**The result under comment.** A crack occupies $|x|<a$, $y=0$ in an unbounded piezoelectric of the hexagonal class $C_{6v}$. Its front and the sixfold (poling) axis both lie along $z$. The remote loads are $\sigma_{zy}=\tau$ and $D_y=D$, with $\sigma_{zx}=D_x=0$. Write $c=c_{44}^E$, $e=e_{15}$, $\varepsilon=\varepsilon_{11}^S$ and $\Delta=c\varepsilon+e^2$, with $c,\varepsilon>0$. The energy release rates per tip are

$$G_{\rm imp}=\frac{\pi a}{2}\,\frac{\varepsilon\tau^2+2e\tau D-cD^2}{\Delta},\qquad G_{\rm perm}=\frac{\pi a\,\tau^2}{2c}$$

for an electrically impermeable and a permeable crack.

**Premises.** The material is linear, strains are small and fields are static. There is no body force or free charge inside, and every finite region holds finite energy. The crack has zero width and traction-free faces. On impermeable faces $D_y=0$; across a permeable crack $\phi$ and $D_y$ are continuous. The field is $\mathbf E=-\nabla\phi$.

### Note 1. Why two scalar functions suffice

Try the displacement $(0,0,w(x,y))$ and the potential $\phi(x,y)$. The strains are then the engineering shears $\partial_xw$ and $\partial_yw$, and $E_z=0$. In class $C_{6v}$ these strains and the in-plane field produce only

$$\sigma_{zi}=c\,\partial_iw+e\,\partial_i\phi,\qquad D_i=e\,\partial_iw-\varepsilon\,\partial_i\phi,\qquad i=x,y.$$

In-plane equilibrium is therefore satisfied identically. The remaining equations, $\partial_i\sigma_{zi}=0$ and $\partial_iD_i=0$, read

$$c\nabla^2w+e\nabla^2\phi=0,\qquad e\nabla^2w-\varepsilon\nabla^2\phi=0.$$

Their determinant is $-\Delta\neq0$, so $w$ and $\phi$ are each harmonic.

Let $\gamma$ and $E$ be the remote values of $\partial_yw$ and $E_y$. Then $\tau=c\gamma-eE$ and $D=e\gamma+\varepsilon E$, which invert to

$$\gamma=\frac{\varepsilon\tau+eD}{\Delta},\qquad E=\frac{cD-e\tau}{\Delta}.$$

### Note 2. The one function needed

With $\zeta=x+iy$, let $f=\sqrt{\zeta^2-a^2}$, cut along the crack, with $f\to\zeta$ at infinity. Set $\psi=\operatorname{Im}f$. It is harmonic, and the Cauchy–Riemann equations give $f'=\partial_y\psi+i\,\partial_x\psi$, where $f'=\zeta/f$.

- On the faces $y=0^\pm$, $f=\pm i\sqrt{a^2-x^2}$. Hence $\psi=\pm\sqrt{a^2-x^2}$, while $f'$ is imaginary and $\partial_y\psi=0$.
- Far away $f'\to1$, so $\partial_y\psi\to1$ and $\partial_x\psi\to0$.
- Near a tip $|f'|$ grows as the inverse square root of the distance, so the energy there is finite.

### Note 3. The impermeable crack

The face conditions $\sigma_{zy}=D_y=0$ are two linear equations for $\partial_yw$ and $\partial_y\phi$ with determinant $-\Delta$. Both derivatives therefore vanish on the faces. The functions

$$w=\gamma\psi,\qquad \phi=-E\psi$$

meet these conditions and the remote ones.

They are unique up to constants. Let $v$ be the difference of two solutions for $w$, or for $\phi$. It is single-valued, has zero normal derivative on the faces, and its gradient vanishes at infinity. The function $\partial_xv-i\,\partial_yv$ is analytic outside the crack. Its $1/\zeta$ coefficient is fixed by the circulation and flux of $\nabla v$, which are both zero. So $\nabla v=O(R^{-2})$ on a circle of radius $R$, and $v=v_\infty+O(R^{-1})$. Then $\int|\nabla v|^2dA=\oint(v-v_\infty)\,\partial_nv\,ds\to0$, and $v$ is constant.

With $[\,\cdot\,]$ the upper-face value minus the lower-face value,

$$[w]=2\gamma\sqrt{a^2-x^2},\qquad[\phi]=-2E\sqrt{a^2-x^2}.$$

### Note 4. The permeable crack does not disturb the electric field

On each face $\sigma_{zy}=0$ gives $\partial_yw=-(e/c)\,\partial_y\phi$. Insert this in $D_y$:

$$D_y=-\frac{\Delta}{c}\,\partial_y\phi .$$

Since $D_y$ is continuous across the crack, so is $\partial_y\phi$. Together with the continuity of $\phi$, this makes $\phi$ harmonic across the crack. The function $\partial_x\phi-i\,\partial_y\phi$ is then analytic everywhere except possibly at the two tips. Finite energy makes it square-integrable there, so those singularities are removable. It is bounded at infinity, and Liouville's theorem makes it constant. Up to an additive constant,

$$\phi=-Ey .$$

The face condition becomes $\partial_yw=eE/c$, and the remote condition is $\partial_yw\to\gamma=(\tau+eE)/c$. Both are met by

$$w=\frac{eE}{c}\,y+\frac{\tau}{c}\,\psi .$$

The argument of Note 3 shows that $w$ is unique up to a constant. Hence $[w]=2(\tau/c)\sqrt{a^2-x^2}$ and $[\phi]=0$.

The displacement $D_y=e\,\partial_yw+\varepsilon E$ still contains the term $(e\tau/c)\,\partial_y\psi$, which is singular at the tips. The electric field is uniform, but the electric displacement is not.

### Note 5. Where the minus sign in the energy comes from

Take first a large finite body with outer boundary $S$ and outward normal $\mathbf n$. Hold the traction $t=\sigma_{zi}n_i$ and the charge variable $q=D_in_i$ fixed on $S$, at the values belonging to the uniform state. No field energy is counted outside the body. Fixed charges exchange no work with a source, so the potential energy per unit length along $z$ is

$$\Pi=\tfrac12\int(\sigma_{zi}\partial_iw-D_i\partial_i\phi)\,dA-\oint_St\,w\,ds .$$

The minus sign inside the integral comes from $D_iE_i=-D_i\partial_i\phi$. The divergence theorem turns the area integral into boundary terms. The faces contribute nothing: either $t=q=0$ there, or $t=0$ and the two $q\phi$ terms cancel. Thus

$$\Pi=-\tfrac12\oint_S(tw+q\phi)\,ds .$$

Label the uncracked uniform state 0 and the cracked state 1. The expression $\sigma^{(0)}_{zi}\partial_iw_1+D^{(0)}_i\partial_i\phi_1$ is unchanged when 0 and 1 are exchanged, because the constitutive matrix is symmetric. Integrating it over the cracked body gives

$$\oint_{S+\text{faces}}(t_0w_1+q_0\phi_1)\,ds=\oint_{S+\text{faces}}(t_1w_0+q_1\phi_0)\,ds .$$

On the right the faces contribute zero for both crack types, since $\phi_0$ is continuous. On the left the body's outward normal is $-y$ on the upper face and $+y$ on the lower one, so the faces give $-\int_{-a}^{a}(\tau[w]+D[\phi])\,dx$. The loads on $S$ are the same in both states. Therefore

$$\Pi_1-\Pi_0=-\tfrac12\int_{-a}^{a}\left(\tau[w]+D[\phi]\right)dx .$$

Now let $S$ recede to infinity and use the jumps of the unbounded body.

### Note 6. Two tips, hence a derivative with respect to $2a$

Since $\int_{-a}^{a}2\sqrt{a^2-x^2}\,dx=\pi a^2$, the impermeable crack has

$$\Pi_1-\Pi_0=-\frac{\pi a^2}{2}(\tau\gamma-DE).$$

The crack area per unit length along $z$ is $2a$, so

$$G_{\rm imp}=-\frac{d\Pi_1}{d(2a)}=\frac{\pi a}{2}(\tau\gamma-DE).$$

Substituting $\gamma$ and $E$ from Note 1,

$$\tau\gamma-DE=\frac{\tau(\varepsilon\tau+eD)-D(cD-e\tau)}{\Delta}=\frac{\varepsilon\tau^2+2e\tau D-cD^2}{\Delta},$$

which is the stated result. For the permeable crack, $\tau[w]+D[\phi]$ reduces to $2(\tau^2/c)\sqrt{a^2-x^2}$, and the same two steps give $G_{\rm perm}=\pi a\tau^2/(2c)$.

### Note 7. What "negative" and "independent of field" mean

For $\tau=0$ and $D\neq0$, $G_{\rm imp}=-\pi a\,cD^2/(2\Delta)<0$: lengthening the impermeable crack raises the potential energy. To compare the two crack types, insert $\gamma=(\tau+eE)/c$ and $D=(e\tau+\Delta E)/c$ in $\tau\gamma-DE$. The terms in $\tau E$ cancel, leaving

$$G_{\rm imp}=\frac{\pi a}{2c}\left(\tau^2-\Delta E^2\right)=G_{\rm perm}-\frac{\pi a\,\Delta}{2c}E^2 .$$

The two rates agree when the remote field $E$ vanishes, which requires $D=e\tau/c$ rather than $D=0$. The impermeable rate changes sign at $|E|=|\tau|/\sqrt\Delta$.

The permeable rate is independent of field *at fixed $\tau$*. If the remote strain $\gamma$ is specified instead, then $\tau=c\gamma-eE$ and $G_{\rm perm}=\pi a(c\gamma-eE)^2/(2c)$, which does depend on the field.

### Note 8. Numbers for a model ceramic

Take a model poled ceramic with the constitutive law of Note 1 and assumed constants $c=$ 23 GPa, $e=$ 17 C/m² and $\varepsilon/\varepsilon_0=$ 1700. Let $a=$ 1 mm, $\tau=$ 5 MPa and $D=$ 0.008 C/m².

The remote field is $E=$ 1.56 × 10⁵ V/m, below the sign-change value $\tau/\sqrt\Delta=$ 1.98 × 10⁵ V/m. The three terms of $G_{\rm imp}$ are:

| Term | Contribution (J/m²) |
|---|---|
| $\pi a\,\varepsilon\tau^2/(2\Delta)$ | 0.931 |
| $\pi a\,e\tau D/\Delta$ | 3.36 |
| $-\pi a\,cD^2/(2\Delta)$ | −3.64 |

Their sum is $G_{\rm imp}=$ 0.654 J/m², while $G_{\rm perm}=$ 1.71 J/m². With $\tau$ removed and $D$ kept, the impermeable rate is the last entry of the table, and the permeable rate is zero.

The impermeable rate touches the permeable one only at $E=0$ and is negative beyond $|E|=\tau/\sqrt\Delta=$ 198 V/mm, while the permeable rate stays constant. Both are plotted against the remote field $E$ for the same model ceramic, with $a=$ 1 mm and $\tau=$ 5 MPa held fixed, so that $D=(e\tau+\Delta E)/c$ varies along the axis.

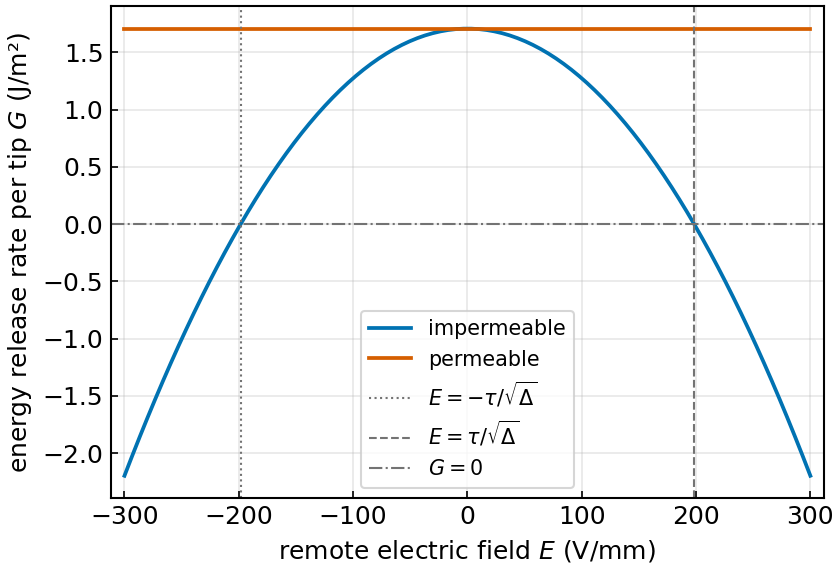

